\section*{The electron gas at large degeneracy}

\subsection*{Model, scales and result}

Take $N$ electrons at zero temperature in a periodic box of volume $V$, in $d=3$ or $d=2$ dimensions, with a uniform neutralising background and density $n=N/V$. Each electron carries one of $g$ flavours (spin times valley). All flavours have the same isotropic parabolic band of mass $m^*$, and the $1/r$ interaction, screened by a background constant $\epsilon_b$, neither depends on flavour nor changes it. Units: $\hbar=m^*=e^2/(4\pi\epsilon_0\epsilon_b)=1$, so energies are in effective hartrees. Then
\begin{equation}\label{eq:H}
H=\sum_i\frac{p_i^2}{2}+\frac{1}{2V}\sum_{\mathbf q\neq0}v_q\sum_{i\neq j}e^{i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)},\qquad v_q=\frac{\Omega_d}{q^{d-1}},
\end{equation}
with $\Omega_3=4\pi$ and $\Omega_2=2\pi$, the surfaces of the unit spheres. Write $e_q=q^2/2$, and let $\varepsilon$ be the ground-state energy per electron for $N\to\infty$ at fixed $n$. The radius $r_s$ and the Fermi momentum of equally filled flavours follow from
\begin{equation}
n=\frac{d}{\Omega_d\,r_s^d}=\frac{g\,\Omega_d\,k_F^d}{d\,(2\pi)^d}.
\end{equation}

Define a momentum $q_0$ by $e_q=2nv_q$ at $q=q_0$, and put $s=1/(d+1)$:
\begin{equation}
q_0^{d+1}=4\Omega_d\,n=\frac{4d}{r_s^d},\qquad e_0=\frac{q_0^2}{2},\qquad x=\frac{q}{q_0}.
\end{equation}
Neither $q_0$ nor $e_0$ contains $g$. Two dimensionless parameters can be formed:
\begin{equation}\label{eq:par}
\kappa=\frac{k_F}{q_0},\qquad \lambda=\frac{\Omega_d\,q_0^d}{(2\pi)^d\,n},\qquad\text{with}\qquad \lambda\,\kappa^d=\frac{d}{g}.
\end{equation}
Explicitly, $\lambda=8/(\pi q_0)=1.37\,r_s^{3/4}$ for $d=3$ and $\lambda=4/q_0=2r_s^{2/3}$ for $d=2$. In these variables
\begin{equation}\label{eq:scale}
e_q=e_0x^2,\qquad nv_q=\tfrac12e_0\,x^{1-d},\qquad \frac1n\int\!\frac{d^dq}{(2\pi)^d}=\lambda\int_0^\infty\! x^{d-1}dx ,
\end{equation}
the last for isotropic integrands.

The result to be derived is that $\varepsilon/\varepsilon_\infty\to1$ for $\lambda\to0$ and $\kappa^2/\lambda\to0$, where
\begin{equation}\label{eq:res}
\varepsilon_\infty=-\tfrac14\lambda e_0\,C,\qquad C=\frac{\Gamma(1-s)\,\Gamma(\tfrac12+s)}{\sqrt\pi\,(1+s)}.
\end{equation}
Since $\lambda e_0/4$ equals $q_0/\pi$ for $d=3$ and $q_0/2$ for $d=2$, this reads
\begin{equation}\label{eq:res3}
\varepsilon_\infty=-\frac{4\cdot12^{1/4}\,\Gamma(\tfrac34)^2}{5\pi^{3/2}}\,r_s^{-3/4}=-0.4015\,r_s^{-3/4}\propto n^{1/4}\qquad(d=3),
\end{equation}
\begin{equation}\label{eq:res2}
\varepsilon_\infty=-\frac{3\,\Gamma(\tfrac23)\,\Gamma(\tfrac56)}{4\sqrt\pi}\,r_s^{-2/3}=-0.647\,r_s^{-2/3}\propto n^{1/3}\qquad(d=2).
\end{equation}

\subsection*{Route A: diagrams about the Fermi sea}

\paragraph{Counting.}
A connected energy diagram with $M$ interaction lines and $L$ closed fermion loops has $2M$ propagators and $M+1$ independent momentum--frequency integrals. Measure momenta in $q_0$ and frequencies in $e_0$. By \eqref{eq:scale} each integral gives a factor $n\lambda e_0$, each interaction line $e_0/n$ and each propagator $1/e_0$. Each loop gives a flavour sum $g$. What is left depends on $\kappa$ through the occupation numbers. The contribution per electron is therefore $e_0\lambda^{M+1}g^L$ times a function of $\kappa$. Eliminate $g$ with \eqref{eq:par}:
\begin{equation}\label{eq:count}
\varepsilon_{\rm diagram}=e_0\,\lambda^{M-L+1}\,\Phi_{\rm diagram}(\kappa).
\end{equation}
The factor $\kappa^{-d}$ per loop, absorbed here in $\Phi_{\rm diagram}$, is compensated as $\kappa\to0$ by the volume of the Fermi sea, over which the momentum of that loop runs.

A loop with a single vertex needs $v_{q=0}$, which is absent from \eqref{eq:H}. So every loop holds at least two of the $2M$ vertices, and $L\le M$. Equality means two vertices on every loop: the diagram is a ring, the case $M=1$ being first-order exchange. Rings are of order $\lambda e_0$. Every other diagram carries the extra factor
\begin{equation}\label{eq:supp}
\lambda^{M-L}=\Bigl(\frac{d}{g\,\kappa^d}\Bigr)^{M-L},\qquad M-L\ge1 .
\end{equation}
Inserting a two-vertex loop into a line raises $M$ and $L$ by one each and leaves the order unchanged, so each order is summed with screened lines. We take as a premise that these sums are finite, stay bounded as $\kappa\to0$, and form an asymptotic series in $\lambda$. Then
\begin{equation}\label{eq:split}
\varepsilon=\varepsilon_{\rm kin}+\varepsilon_x+\varepsilon_{\rm ring}+O(\lambda^2e_0),\qquad \varepsilon_{\rm kin}=\frac{d}{d+2}\,\kappa^2e_0 ,
\end{equation}
where $\varepsilon_{\rm ring}$ collects the rings with $M\ge2$. The first three terms are the random-phase approximation (RPA).

\paragraph{The loop.}
With Fermi occupations $f_{\mathbf k}$ and $\Delta=e_{|\mathbf k+\mathbf q|}-e_k=e_q+\mathbf k\cdot\mathbf q$, the free density response at imaginary frequency $i\omega$ is
\begin{equation}\label{eq:chi}
\chi_0(q,i\omega)=g\!\int\!\frac{d^dk}{(2\pi)^d}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{i\omega-\Delta}=-n\Bigl\langle\frac{2\Delta}{\Delta^2+\omega^2}\Bigr\rangle .
\end{equation}
The second form follows from $\mathbf k\to-\mathbf k-\mathbf q$ in the term with $f_{\mathbf k+\mathbf q}$; the brackets average over $k<k_F$. Contributions with $\mathbf k+\mathbf q$ inside the sea cancel in pairs, and the rest have $\Delta>0$. Hence $\chi_0\le0$, and
\begin{equation}\label{eq:S}
-\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\chi_0=nS_0(q),\qquad 0\le S_0\le1 .
\end{equation}
Here $S_0$ is the fraction of the sea that a shift by $\mathbf q$ moves outside it, so $S_0=1$ for $q>2k_F$.

At fixed $n$, $k_F\propto g^{-1/d}$. For $g\to\infty$ at fixed $q$, therefore, $\Delta\to e_q$ and
\begin{equation}\label{eq:chilim}
\chi_0(q,i\omega)\to-\frac{2n\,e_q}{e_q^2+\omega^2}.
\end{equation}

\paragraph{Exchange.}
By \eqref{eq:scale} and \eqref{eq:S},
\begin{equation}\label{eq:x}
\varepsilon_x=\frac12\int\!\frac{d^dq}{(2\pi)^d}\,v_q\,(S_0-1)=-\frac{\lambda e_0}{4}\int_0^{2\kappa}\!(1-S_0)\,dx,\qquad |\varepsilon_x|\le\tfrac12\kappa\,\lambda e_0 .
\end{equation}

\paragraph{Ring sum.}
Scale the interaction by $\alpha$. The Hellmann--Feynman and fluctuation--dissipation theorems give the correlation energy from the response $\chi_\alpha$ of the scaled system:
\begin{equation}
\varepsilon_c=-\frac1{2n}\int_0^1\!d\alpha\int\!\frac{d^dq}{(2\pi)^d}\int_{-\infty}^{\infty}\!\frac{d\omega}{2\pi}\,v_q\,(\chi_\alpha-\chi_0).
\end{equation}
The rings are the geometric series $\chi_\alpha=\chi_0/(1-\alpha v_q\chi_0)$. With $Y=-v_q\chi_0\ge0$,
\begin{equation}
\int_0^1\!d\alpha\,\Bigl[\frac{Y}{1+\alpha Y}-Y\Bigr]=\ln(1+Y)-Y .
\end{equation}
Put $\omega=e_0w$ and $\Delta=e_0\delta$, where $\delta=x^2+2\kappa x\,k_\parallel/k_F$ and $k_\parallel$ is the component of $\mathbf k$ along $\mathbf q$. Then $Y=x^{1-d}\langle\delta/(\delta^2+w^2)\rangle$ and
\begin{equation}\label{eq:ring}
\varepsilon_{\rm ring}=\lambda e_0\,\Phi(\kappa),\qquad \Phi(\kappa)=\frac12\int_0^\infty\!x^{d-1}dx\int_{-\infty}^{\infty}\!\frac{dw}{2\pi}\,\bigl[\ln(1+Y)-Y\bigr].
\end{equation}

\paragraph{The limit under the integral.}
For $\kappa\to0$, \eqref{eq:chilim} gives $Y\to Y_0=x^{3-d}/(x^4+w^2)$ pointwise. Split the range at $x=4\kappa$.

Below it, use $|\ln(1+Y)-Y|\le Y$ and \eqref{eq:S}: this region contributes at most $\kappa$ to $|\Phi|$.

Above it, $x^2/2\le\delta\le3x^2/2$, so $Y\le6Y_0$. The function $Y-\ln(1+Y)$ increases with $Y$, so the integrand is dominated by its value at $6Y_0$. That bound is integrable, by the substitution of the next step. Dominated convergence gives $\Phi(\kappa)\to\Phi(0)$.

\paragraph{The integral.}
Set $w=x^2t$, so that $Y_0=x^{-(d+1)}/(1+t^2)$. At fixed $t$ replace $x$ by $y=Y_0$, that is, $x=[y(1+t^2)]^{-s}$. The double integral factorises:
\begin{equation}
\Phi(0)=\frac{s}{4\pi}\int_{-\infty}^{\infty}\!\frac{dt}{(1+t^2)^{1+s}}\int_0^\infty\!\frac{\ln(1+y)-y}{y^{2+s}}\,dy .
\end{equation}
The first factor is a beta integral,
\begin{equation}
\int_{-\infty}^{\infty}\!\frac{dt}{(1+t^2)^{1+s}}=\frac{\sqrt\pi\,\Gamma(\tfrac12+s)}{\Gamma(1+s)} .
\end{equation}
Integrate the second by parts; the boundary terms vanish for $0<s<1$:
\begin{equation}
\int_0^\infty\!\frac{\ln(1+y)-y}{y^{2+s}}\,dy=-\frac1{1+s}\int_0^\infty\!\frac{y^{-s}\,dy}{1+y}=-\frac{\Gamma(s)\,\Gamma(1-s)}{1+s}.
\end{equation}
With $s\Gamma(s)=\Gamma(1+s)$ the product is $\Phi(0)=-C/4$. So $\varepsilon_{\rm ring}/\varepsilon_\infty\to1$ as $\kappa\to0$.

Relative to $\varepsilon_\infty$, the other terms of \eqref{eq:split} are of order $\kappa^2/\lambda$ (kinetic), $\kappa$ (exchange) and $\lambda$ (non-ring). All three vanish for $\lambda\to0$ and $\kappa^2/\lambda\to0$, which gives \eqref{eq:res}.

\subsection*{Route B: mapping to bosons and canonical transformation}

\paragraph{Removing the statistics.}
Keep $N$ finite and take $g\ge N$. The operator \eqref{eq:H} acts on positions and not on flavours. Consider it on all functions of $\mathbf r_1,\dots,\mathbf r_N$, with no symmetry imposed. By the Perron--Frobenius theorem for Schr\"odinger operators with a real potential on a connected domain, its ground state $\Psi_B$ is positive and non-degenerate. Permutations commute with $H$, so they map $\Psi_B$ to a multiple of itself, and positivity makes the multiple $1$. Thus $\Psi_B$ is the ground state of $N$ spinless charged bosons, and its energy is a lower bound for fermions of any $g$.

For $g\ge N$ there is a totally antisymmetric flavour function, the determinant of $N$ different flavours. Its product with $\Psi_B$ is an admissible fermion state and attains the bound. So for $g\ge N$ the fermion and boson ground-state energies are equal, and we may solve
\begin{equation}
H=\sum_{\mathbf k}e_k\,a^\dagger_{\mathbf k}a_{\mathbf k}+\frac1{2V}\sum_{\mathbf q\ne0}\sum_{\mathbf k,\mathbf k'}v_q\,a^\dagger_{\mathbf k+\mathbf q}a^\dagger_{\mathbf k'-\mathbf q}a_{\mathbf k'}a_{\mathbf k}
\end{equation}
with Bose operators $a_{\mathbf k}$.

\paragraph{Quadratic Hamiltonian.}
Premise: the state $\mathbf k=0$ holds $N_0=N(1-\eta)$ particles with $\eta\ll1$. Replace $a_0$ and $a_0^\dagger$ by $\sqrt{N_0}$ and sort by the number of remaining operators. There is no term with none, because $\mathbf q=0$ is excluded, and none with one, by momentum conservation. With $N_0/V\to n$ the terms with two are
\begin{equation}
H_2=\sum_{\mathbf q\neq0}\Bigl[\xi_q\,a^\dagger_{\mathbf q}a_{\mathbf q}+\tfrac12nv_q\bigl(a^\dagger_{\mathbf q}a^\dagger_{-\mathbf q}+a_{\mathbf q}a_{-\mathbf q}\bigr)\Bigr],\qquad \xi_q=e_q+nv_q .
\end{equation}

\paragraph{Diagonalisation.}
The Bogoliubov transformation $a_{\mathbf q}=b_{\mathbf q}\cosh\theta_q-b^\dagger_{-\mathbf q}\sinh\theta_q$ preserves the commutators. It gives $b^\dagger b^\dagger$ and $bb$ the coefficient $\frac12(nv_q\cosh2\theta_q-\xi_q\sinh2\theta_q)$, which vanishes for
\begin{equation}\label{eq:theta}
\tanh2\theta_q=\frac{nv_q}{\xi_q}.
\end{equation}
The constant left by normal ordering is $\xi_q\sinh^2\theta_q-nv_q\sinh\theta_q\cosh\theta_q$ for each $\mathbf q$. With \eqref{eq:theta},
\begin{equation}\label{eq:bog}
H_2=\sum_{\mathbf q\ne0}\Bigl[E_q\,b^\dagger_{\mathbf q}b_{\mathbf q}+\tfrac12(E_q-\xi_q)\Bigr],\qquad E_q=\sqrt{e_q^2+2nv_qe_q}.
\end{equation}
The ground state is the vacuum of the $b_{\mathbf q}$.

\paragraph{Energy.}
Use $z=\tanh\theta_q$ as the variable. From \eqref{eq:theta},
\begin{equation}
\xi_q=nv_q\,\frac{1+z^2}{2z},\qquad E_q=nv_q\,\frac{1-z^2}{2z},\qquad E_q-\xi_q=-nv_q\,z .
\end{equation}
By \eqref{eq:scale}, $\xi_q/(nv_q)=1+2u$ with $u=x^{d+1}$, so
\begin{equation}\label{eq:u}
u=\frac{(1-z)^2}{4z},\qquad x=u^s .
\end{equation}
As $x$ runs from $0$ to $\infty$, $z$ falls monotonically from $1$ to $0$. For $N\to\infty$ the energy per particle is
\begin{equation}
\varepsilon_B=-\frac1{2n}\int\!\frac{d^dq}{(2\pi)^d}\,nv_q\,z=-\frac{\lambda e_0}{4}\int_0^\infty\!z\,dx .
\end{equation}
The product $xz$ vanishes at both ends, so the area under $z(x)$ equals the area under $x(z)$:
\begin{equation}
\int_0^\infty\!z\,dx=4^{-s}\int_0^1\!z^{-s}(1-z)^{2s}\,dz=4^{-s}\,\frac{\Gamma(1-s)\,\Gamma(1+2s)}{\Gamma(2+s)} .
\end{equation}
The duplication formula $\Gamma(1+2s)=4^s\,\Gamma(\tfrac12+s)\,\Gamma(1+s)/\sqrt\pi$ turns the right side into $C$. Hence $\varepsilon_B=-\lambda e_0C/4$, which is \eqref{eq:res}.

\paragraph{Consistency of the premise.}
The occupation of $\mathbf q\neq0$ is $\sinh^2\theta_q=z^2/(1-z^2)$, which by \eqref{eq:u} equals $-\frac14\,dz/du$. With $x^{d-1}dx=s\,u^{-s}du$,
\begin{equation}\label{eq:eta}
\eta=\frac{\lambda s}{4}\int_0^1\!u^{-s}\,dz=\lambda\,s\,4^{s-1}\,\frac{\Gamma(1+s)\,\Gamma(1-2s)}{\Gamma(2-s)} .
\end{equation}
This is $\eta=0.211\,r_s^{3/4}$ for $d=3$ and $\eta=0.701\,r_s^{2/3}$ for $d=2$. The premise $\eta\ll1$ is the condition $\lambda\ll1$.

\paragraph{Omitted terms.}
Since $v_q/V=e_0x^{1-d}/(2N)$, terms with three operators carry $e_0N^{-1/2}$ and terms with four carry $e_0/N$. Each free momentum sum gives $N\lambda$. The cubic terms have zero expectation value in the $b$ vacuum. In second order they contain two free sums, as do the quartic terms in first order. Both therefore contribute at order $(e_0/N)(N\lambda)^2$, or $\lambda^2e_0$ per particle. Replacing $N_0$ by $N$ changes $\varepsilon_B$ by a relative amount of order $\eta$, again $\lambda^2e_0$ per particle. On the premise that the sum of these terms has a finite coefficient and that the expansion is asymptotic, $\varepsilon=\varepsilon_\infty[1+O(\lambda)]$.

\subsection*{What each route assumes}

\paragraph{Both.}
The Hamiltonian \eqref{eq:H}, zero temperature, a homogeneous ground state, and $\lambda\ll1$, that is, $r_s\ll1$. Each route fixes the order of the remainder by counting powers and takes the finiteness of its coefficient as a premise.

\paragraph{Route A.}
It takes $N\to\infty$ first, at finite $g$. It assumes equally filled flavours and a ground state that evolves continuously from the Fermi sea as $\alpha$ goes from $0$ to $1$. It assumes no condensate. Because $k_F$ is kept, it yields the conditions on $g$. By \eqref{eq:par} and $\lambda\propto r_s^{d/(d+1)}$, the conditions $\kappa\ll1$ and $\lambda\ll1$, under which the correlation energy approaches $\varepsilon_\infty$, are
\begin{equation}
g^{-4/3}\ll r_s\ll1\quad(d=3),\qquad g^{-3/2}\ll r_s\ll1\quad(d=2).
\end{equation}
For the total energy one needs $\kappa^2\ll\lambda$ as well, which raises the lower limits to $g^{-8/15}$ and $g^{-3/4}$.

How large must $g$ be for these conditions to leave a range of densities open? The plot shows, for $d=3$, the lines $\lambda=1$, $\kappa=1$ and $\kappa^2=\lambda$ in the plane of $g$ and $r_s$: they meet at $g=3$, $r_s=0.66$, and the limiting law requires a point well inside the wedge that opens to the right, below $\lambda=1$ and above the relevant lower line. For the total energy the wedge spans only a factor of 1.7 in $r_s$ at $g=8$ (four valleys and spin), and it reaches one decade only at $g\approx225$.

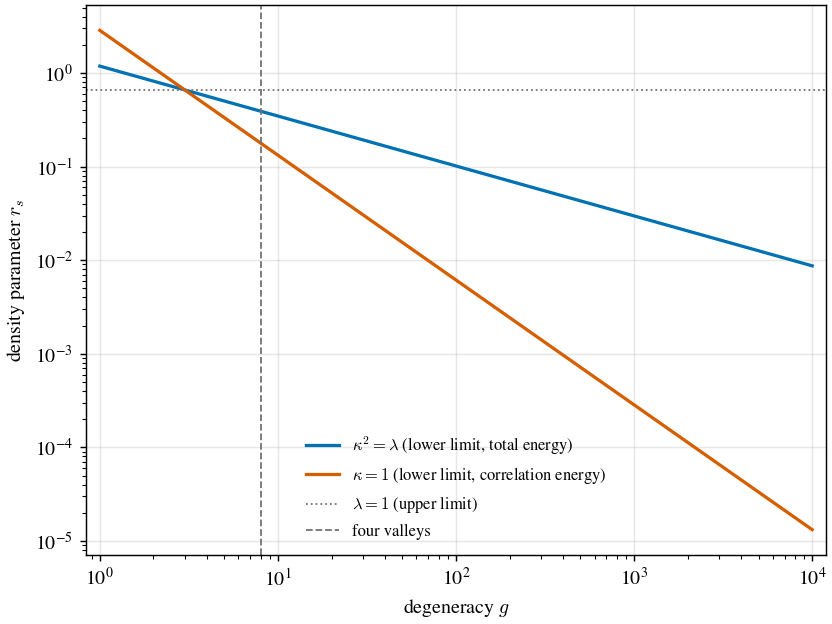

\paragraph{Route B.}
It takes the limits in the opposite order: $g\ge N$ first, then $N\to\infty$. The mapping to bosons holds at every density and uses no expansion. The evaluation assumes a weakly depleted condensate and an expansion about it. It uses no Fermi sea, response function or coupling-constant integral. For finite $g$ it supplies a lower bound, the boson energy.

\paragraph{Why they agree.}
The frequency integral of route A, taken at fixed $q$ with \eqref{eq:chilim}, is
\begin{equation}
\int_{-\infty}^{\infty}\!\frac{d\omega}{2\pi}\Bigl[\ln\frac{E_q^2+\omega^2}{e_q^2+\omega^2}-\frac{2nv_qe_q}{e_q^2+\omega^2}\Bigr]=E_q-e_q-nv_q .
\end{equation}
This is twice the constant in \eqref{eq:bog}. The limiting ring sum and the Bogoliubov zero-point energy agree for each $\mathbf q$.

\paragraph{Four limits.}
\begin{enumerate}
\item $g\to\infty$ at fixed total density. Then $\kappa\to0$, the kinetic and exchange terms vanish, and the RPA energy tends to $\varepsilon_\infty$. But $\lambda$ does not change. The non-ring terms are controlled by $r_s^{d/(d+1)}$, so high density is a separate condition.
\item $g\to\infty$ at fixed $\kappa$. By \eqref{eq:supp} the non-ring terms are suppressed by powers of $1/g$. The correlation energy tends to the ring sum \eqref{eq:ring}, with the full response \eqref{eq:chi}.
\item $g\to\infty$ at fixed density per flavour, that is, fixed $k_F$. Then $q_0\propto g^{s}$, and $\kappa$, $\lambda$ and $\kappa^2/\lambda$ all fall as $g^{-s}$: as $g^{-1/4}$ for $d=3$ and $g^{-1/3}$ for $d=2$. Under the premises above, RPA becomes asymptotically exact and $\varepsilon/\varepsilon_\infty\to1$.
\item $r_s\to\infty$ at fixed $g$. Again $\kappa\to0$ and $\kappa^2/\lambda\to0$, so \eqref{eq:res3} and \eqref{eq:res2} are also the large-$r_s$ laws of RPA for any $g$. Here $\lambda\to\infty$, and \eqref{eq:count} no longer selects the rings. For $d=3$ the Lieb--Narnhofer bound $\varepsilon\ge-9/(10r_s)$ holds for any statistics. The law \eqref{eq:res3} violates it for $r_s>25.2$, and so cannot be the energy of the gas there.
\end{enumerate}

\subsection*{The premises for four valleys}

Model n-type PbTe by four L valleys and spin, $g=8$, with $d=3$. Replace each valley by an isotropic parabolic band of assumed mass $m^*=0.05\,m_e$. Hold the lattice rigid, so that $\epsilon_b$ is the high-frequency dielectric constant, $32.8$ (compiled value, Pishtshev 2010). The units of length and energy are then $34.7$~nm and $1.26$~meV.

For a Fermi sphere, $S_0=3q/(4k_F)-q^3/(16k_F^3)$ at $q<2k_F$, and \eqref{eq:x} gives $\varepsilon_x=-3k_F/(4\pi)$. The model's values, with energies in meV per electron, are:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$n$ (cm$^{-3}$) & $r_s$ & $\kappa$ & $\lambda$ & $\varepsilon_{\rm kin}$ & $\varepsilon_x$ & $\varepsilon_\infty$\\
\hline
$10^{16}$ & $0.829$ & $0.681$ & $1.19$ & $0.806$ & $-0.440$ & $-0.584$\\
$10^{17}$ & $0.385$ & $0.825$ & $0.669$ & $3.74$ & $-0.948$ & $-1.04$\\
$10^{18}$ & $0.179$ & $0.999$ & $0.376$ & $17.4$ & $-2.04$ & $-1.85$\\
\hline
\end{tabular}
\end{center}

In each row $\varepsilon_{\rm kin}$ exceeds $|\varepsilon_\infty|$, and $|\varepsilon_x|$ exceeds half of it. Raising the density lowers $\lambda$ but raises $\kappa$. By \eqref{eq:par}, $\lambda\kappa^3=3/8$, so the larger of $\lambda$ and $\kappa$ is at least $(3/8)^{1/4}=0.783$, whatever the density, mass and dielectric constant. The four-valley model thus meets the condition for RPA, $\lambda\ll1$, at high density, but there $\kappa>1$ and the ring sum must be taken from \eqref{eq:ring} with the full response. Making both $\lambda$ and $\kappa$ at most $1/10$ requires $g\ge 3 \times 10^{4}$.